# Weighing an exchange integral by eye

A model polar bond has two electrons, one occupied orbital $i$ and one empty orbital $a$, both real. A kick makes the density-matrix element $\delta\rho_{ai}$ of each spin imaginary. It then evolves freely under the Bethe-Salpeter equation with static screening.

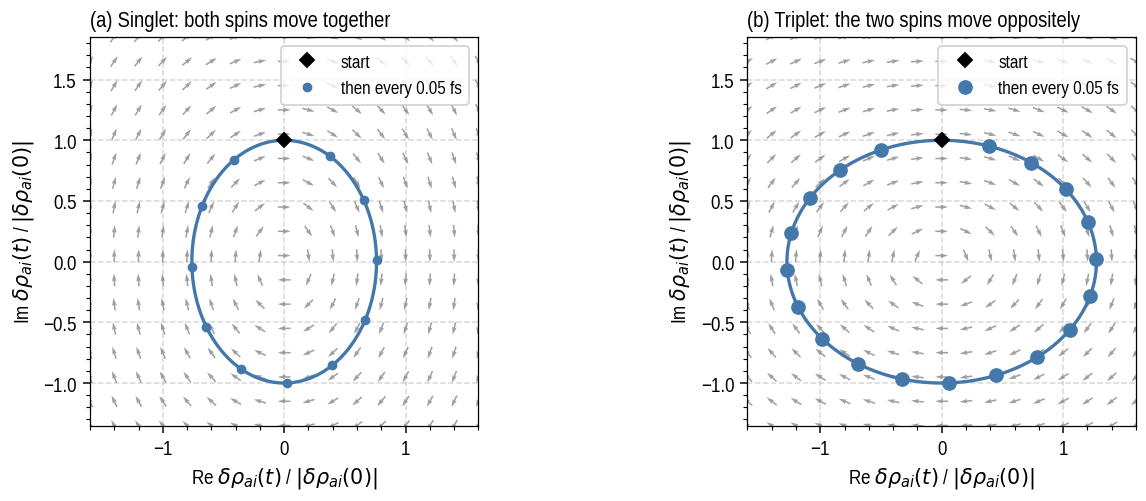

**1. What are the excitation energies?**

Count the time steps around each loop, including the closing one. The periods are about 0.60 and 1.0 fs, so $\hbar\Omega=h/T$ gives 6.9 eV (singlet) and 4.1 eV (triplet).

**2. Why do the first blue dots after the diamonds lie almost equally far to the right?**

An imaginary $\delta\rho_{ai}$ carries no density change, so it induces no Hartree potential. Only the gap and the screened attraction drive this first step, and they are the same for both spin patterns.

**3. How large is the bare exchange integral $K=(ai|ia)$?**

Write $\hbar\dot x=My$ and $\hbar\dot y=-Sx$, with $x,y$ the real and imaginary parts. A loop of unit height has half-width $r=\sqrt{M/S}$, and $\hbar\Omega=\sqrt{MS}$, so $S=\hbar\Omega/r$. Reading $r$ in each panel gives $S\approx9.1$ and $3.2$ eV.

The Hartree potential adds $4K$ to the singlet's $S$: two spins, times $\delta\rho_{ai}+\delta\rho_{ia}=2x$. In the triplet the spins cancel. Hence $K\approx(9.1-3.2)/4\approx1.5$ eV.